\section{The line, its vias and its heat balance}

A metal line of length $L$ and uniform cross-section $A$ runs through a porous low-$k$ dielectric and ends on a via at each side. It carries a steady current $I$. The coordinate $x$ runs along the line and has its origin at the centre, so the vias sit at $x=-L/2$ and $x=+L/2$. Both vias and the far surroundings of the dielectric are held at the temperature $T_0$, and $\theta(x)=T(x)-T_0$ denotes the temperature rise of the line.

The model rests on these premises:
\begin{itemize}
\item the temperature is uniform over each cross-section of the line;
\item the thermal conductivity $k$ and the resistivity $\rho$ of the metal do not depend on temperature;
\item heat in the dielectric flows at right angles to the line, and a length $dx$ of line loses the power $g\,\theta\,dx$ to it;
\item the vias hold the ends of the line at $\theta=0$.
\end{itemize}

The Joule heat per length is
\begin{equation}
q=\frac{I^2\rho}{A}. \label{eq:q}
\end{equation}
The loss coefficient is written as $g=s\,k_{\mathrm d}$, where $k_{\mathrm d}$ is the thermal conductivity of the dielectric and $s$ is a dimensionless shape factor set by the geometry around the line.

Let $J(x)=-kA\,\theta'(x)$ be the heat current along the line, counted positive towards $+x$. In the steady state, the heat generated in a slice $dx$ equals the heat that leaves it:
\begin{equation}
q\,dx=J(x+dx)-J(x)+g\,\theta\,dx .
\end{equation}
Division by $dx$ and the limit $dx\to0$ give
\begin{equation}
kA\,\theta''-g\,\theta+q=0. \label{eq:ode}
\end{equation}
With the healing length
\begin{equation}
h=\sqrt{\frac{kA}{g}} \label{eq:h}
\end{equation}
this becomes $h^2\theta''-\theta=-q/g$. The quantity $q/g$ is a temperature: it is the rise at which the dielectric alone removes all the Joule heat.

The numbers below belong to a model of a copper line in a porous low-$k$ dielectric. Its transport parameters are assumed, so the temperatures are those of the model.

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Status\\ \hline
Length $L$ & 4~$\mu$m & given\\
Width of the line & 50~nm & given\\
Height of the line & 100~nm & given\\
Current $I$ & 1~mA & given\\
Metal conductivity $k$ & 200~W/(m\,K) & assumed\\
Metal resistivity $\rho$ & 0.04~$\Omega\,\mu$m & assumed\\
Dielectric conductivity $k_{\mathrm d}$ & 0.2~W/(m\,K) & assumed\\
Shape factor $s$ & 2 & assumed
\end{tabular}
\end{center}

The cross-section is the product of width and height. The formulas above then give $q=$ 8~W/m, $g=$ 0.400~W/(m\,K), $q/g=$ 20~K and $h=$ 1.58~$\mu$m.

\section{A wrong attempt}

\textbf{The derivation in this section is wrong, and so is its answer.} Its quantities carry the subscript w.

A constant particular solution of (\ref{eq:ode}) is $q/g$. The homogeneous equation $h^2\theta''=\theta$ has the solutions $\cosh(x/h)$ and $\sinh(x/h)$. The two vias are alike and the origin lies midway between them, so the profile is even in $x$ and the $\sinh$ term drops out:
\begin{equation}
\theta_{\mathrm w}(x)=\frac{q}{g}+C_{\mathrm w}\cosh\frac{x}{h}. \label{eq:wgen}
\end{equation}
The line has length $L$ and its end is cold, hence
\begin{equation}
\theta_{\mathrm w}(L)=0
\quad\Longrightarrow\quad
C_{\mathrm w}=-\frac{q/g}{\cosh(L/h)}. \label{eq:wbc}
\end{equation}
The profile follows as
\begin{equation}
\theta_{\mathrm w}(x)=\frac{q}{g}\left[1-\frac{\cosh(x/h)}{\cosh(L/h)}\right]
\qquad\text{(wrong)}, \label{eq:wrong}
\end{equation}
and the rise at the centre as
\begin{equation}
\theta_{\mathrm w}(0)=\frac{q}{g}\left[1-\frac{1}{\cosh(L/h)}\right]
\qquad\text{(wrong)}.
\end{equation}
For the model line this yields a peak rise of 16.8~K, which is the wrong answer.

\section{The symptom}

\subsection*{The vias are hot}

The quickest test is to insert the position of a via, $x=L/2$, into (\ref{eq:wrong}). With the abbreviation
\begin{equation}
u=\frac{L}{2h}
\end{equation}
the result is
\begin{equation}
\theta_{\mathrm w}(L/2)=\frac{q}{g}\left[1-\frac{\cosh u}{\cosh 2u}\right]. \label{eq:hotvia}
\end{equation}
Since $\cosh 2u>\cosh u$ for $u>0$, this is positive. The model line has $u=$ 1.26, and the wrong profile puts its vias 13.9~K above $T_0$. The premise was a rise of zero.

\subsection*{The peak breaks a bound}

A second test uses the peak alone. Without any loss to the dielectric, (\ref{eq:ode}) reduces to $kA\,\theta_0''=-q$. With $\theta_0(\pm L/2)=0$ its solution is
\begin{equation}
\theta_0(x)=\frac{q}{2kA}\left(\frac{L^2}{4}-x^2\right),
\qquad
\theta_0(0)=\frac{qL^2}{8kA}. \label{eq:noloss}
\end{equation}
This profile is an upper bound for the true one, as two steps show.

First, the true rise $\theta$ is nowhere negative. At a negative minimum inside the line $\theta''\ge0$ would hold, while (\ref{eq:ode}) gives $kA\,\theta''=g\theta-q<0$ there.

Second, the difference $\varphi=\theta_0-\theta$ obeys $kA\,\varphi''=-g\theta\le0$ and vanishes at both vias. A concave function that vanishes at both ends of an interval is nowhere negative inside it, so $\theta\le\theta_0$.

For the model line the bound at the centre is 16~K. The wrong peak of 16.8~K exceeds it: the attempt predicts a line that is hotter with cooling by the dielectric than it would be without.

The same comparison can be made in the limit $g\to0$ at fixed $k$, $A$, $q$ and $L$. There $h\to\infty$, and $1-1/\cosh(L/h)\to L^2/(2h^2)$ to leading order. Since $gh^2=kA$,
\begin{equation}
\theta_{\mathrm w}(0)\to\frac{qL^2}{2kA},
\end{equation}
which is four times the value in (\ref{eq:noloss}). Conduction-limited peaks scale as the square of the length, so a factor of four points to a length that is too large by a factor of two.

\subsection*{A test that stays silent}

The overall energy balance does not reveal the slip. Integration of (\ref{eq:ode}) from $-L/2$ to $L/2$ gives, for any even solution,
\begin{equation}
2J(L/2)+g\int_{-L/2}^{L/2}\theta\,dx=qL. \label{eq:balance}
\end{equation}
This holds for every value of the constant in front of $\cosh(x/h)$, because each such function solves (\ref{eq:ode}). The wrong profile therefore accounts for all the Joule heat, but it divides that heat wrongly between vias and dielectric. The constant is fixed by the boundary condition, and a test of the constant has to use that condition.

\section{The faulty line}

The error enters at (\ref{eq:wbc}), in the statement $\theta_{\mathrm w}(L)=0$. The steps before it are sound: the differential equation, the particular solution and the evenness in $x$ all hold for the true profile. The evenness, however, was obtained by placing the origin at the centre. With that origin the line ends at $x=L/2$, and the point $x=L$ lies outside it, a distance $L/2$ beyond the via.

The attempt thus mixes two conventions. The function $\cosh(x/h)$ on its own belongs to an origin at the centre, whereas an end at coordinate $L$ belongs to an origin at a via.

The wrong formula also has a plain physical reading. It vanishes at $x=-L$ and at $x=+L$, so it is the profile of a line of length $2L$ with the same $q$, $g$ and $h$. The attempt has solved a different line correctly and has then read off its middle half.

\section{The mended derivation}

The general even solution is again
\begin{equation}
\theta(x)=\frac{q}{g}+C\cosh\frac{x}{h}.
\end{equation}
The via at $x=L/2$ is cold:
\begin{equation}
\theta(L/2)=0
\quad\Longrightarrow\quad
C=-\frac{q/g}{\cosh\bigl(L/(2h)\bigr)}. \label{eq:bc}
\end{equation}
Evenness makes the via at $x=-L/2$ cold as well. The temperature rise is
\begin{equation}
\boxed{\;\theta(x)=\frac{q}{g}\left[1-\frac{\cosh(x/h)}{\cosh\bigl(L/(2h)\bigr)}\right],
\qquad h=\sqrt{\frac{kA}{g}}\;} \label{eq:right}
\end{equation}
for $-L/2\le x\le L/2$.

No other profile meets the same conditions. The difference $\delta$ of two solutions obeys $kA\,\delta''=g\,\delta$ and vanishes at both vias. Multiplication by $\delta$ and integration by parts give
\begin{equation}
kA\int_{-L/2}^{L/2}(\delta')^2dx+g\int_{-L/2}^{L/2}\delta^2dx=0 ,
\end{equation}
and since neither term can be negative, $\delta=0$.

Three quantities follow from (\ref{eq:right}). The peak lies at the centre, where $\cosh(x/h)$ is smallest:
\begin{equation}
\theta(0)=\frac{q}{g}\left[1-\frac{1}{\cosh u}\right]. \label{eq:peak}
\end{equation}
The mean rise over the line is
\begin{equation}
\bar\theta=\frac1L\int_{-L/2}^{L/2}\theta\,dx=\frac{q}{g}\left[1-\frac{\tanh u}{u}\right]. \label{eq:mean}
\end{equation}
The heat current into each via is
\begin{equation}
J(L/2)=\frac{kA}{h}\,\frac{q}{g}\tanh u=q\,h\tanh u , \label{eq:via}
\end{equation}
where $kA=gh^2$ was used. The two vias together take the fraction $2J(L/2)/(qL)=\tanh u/u$ of the Joule heat, in agreement with (\ref{eq:balance}) and (\ref{eq:mean}).

For $g\to0$ the peak (\ref{eq:peak}) tends to $(q/g)\,u^2/2=qL^2/(8kA)$, which is the value in (\ref{eq:noloss}). For $L\to\infty$ it tends to $q/g$.

\subsection*{Where the full length belongs}

With the origin at the left via, the coordinate is $z=x+L/2$ and the vias sit at $z=0$ and $z=L$. The same profile then reads
\begin{equation}
\theta=\frac{q}{g}\left[1-\frac{\sinh(z/h)+\sinh\bigl((L-z)/h\bigr)}{\sinh(L/h)}\right]. \label{eq:sinh}
\end{equation}
To see that it agrees with (\ref{eq:right}), write the sum in the numerator as $2\sinh\bigl(L/(2h)\bigr)\cosh\bigl((z-L/2)/h\bigr)$ and the denominator as $2\sinh\bigl(L/(2h)\bigr)\cosh\bigl(L/(2h)\bigr)$. The common factor cancels, and $z-L/2=x$. In this form the full length $L$ stands in the denominator, together with two $\sinh$ terms in the numerator. A single $\cosh(x/h)$ in the numerator goes with the half-length.

\section{The size of the error}

Subtraction of (\ref{eq:right}) from (\ref{eq:wrong}) gives the error of the wrong profile:
\begin{equation}
\theta_{\mathrm w}(x)-\theta(x)=\frac{q}{g}\left[\frac{1}{\cosh u}-\frac{1}{\cosh 2u}\right]\cosh\frac{x}{h}. \label{eq:err}
\end{equation}
It is positive everywhere on the line and grows from the centre towards the vias. For the model line it is 7.29~K at the centre and 13.9~K at each via.

The subtraction compares the correct and the wrong profile, which are plotted here along the model line of length 4~$\mu$m at a current of 1~mA, together with the lossless bound $\theta_0$ from (\ref{eq:noloss}). The correct profile stays below the bound and falls to zero at the vias, whereas the wrong one lies above the bound along the whole line and leaves the vias hot.

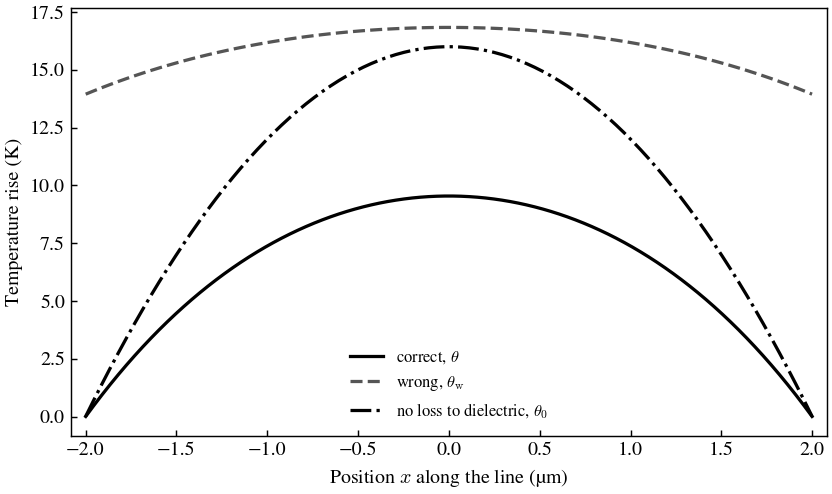

The heat current into a via is wrong in the other direction. The slope of (\ref{eq:wrong}) at $x=L/2$ gives $J_{\mathrm w}(L/2)=q\,h\sinh u/\cosh 2u$, which is smaller than (\ref{eq:via}) by the factor $\cosh u/\cosh 2u$. The two results for the model line compare as follows.

\begin{center}
\begin{tabular}{lll}
Quantity & Correct & Wrong\\ \hline
Rise at the centre (K) & 9.54 & 16.8\\
Rise at a via (K) & 0 & 13.9\\
Mean rise (K) & 6.52 & 15.9\\
Heat into each via ($\mu$W) & 10.8 & 3.27\\
Share of heat taken by both vias (\%) & 67.4 & 20.4
\end{tabular}
\end{center}

The ratio of the two peaks depends on $u$ alone. With $c=\cosh u$ and $\cosh 2u=2c^2-1$,
\begin{equation}
R=\frac{\theta_{\mathrm w}(0)}{\theta(0)}=\frac{2c(c+1)}{2c^2-1},
\qquad
\frac{dR}{dc}=-\frac{4c^2+4c+2}{(2c^2-1)^2}<0 . \label{eq:ratio}
\end{equation}
The ratio therefore falls steadily with length, from 4 for $L\ll h$ towards 1 for $L\gg h$. The false rise at the via does the opposite: by (\ref{eq:hotvia}) it grows from zero towards $q/g$. Two further given lengths, with all other parameters unchanged, show both trends.

\begin{center}
\begin{tabular}{lllll}
$L$ ($\mu$m) & Correct peak (K) & Wrong peak (K) & $R$ & Wrong via rise (K)\\ \hline
1 & 0.960 & 3.43 & 3.57 & 2.59\\
4 & 9.54 & 16.8 & 1.76 & 13.9\\
16 & 19.7 & 20.0 & 1.01 & 19.9
\end{tabular}
\end{center}

A comparison of peaks on a line with $L\gg h$ is thus a weak test of the formula, while the value at the via is a strong one. On a line with $L\ll h$ the peak ratio exposes the slip.

The error carries over to a current limit. By (\ref{eq:q}) and (\ref{eq:peak}) the peak rise is proportional to $I^2$, so a fixed permitted peak rise allows a current proportional to the inverse square root of the peak per unit $I^2$. The wrong formula then permits the fraction
\begin{equation}
\frac{I_{\mathrm w}}{I}=\frac{1}{\sqrt R}
\end{equation}
of the correct current. For the model line of length 4~$\mu$m this is 75.3~\%, and in the limit $L\ll h$ it is one half.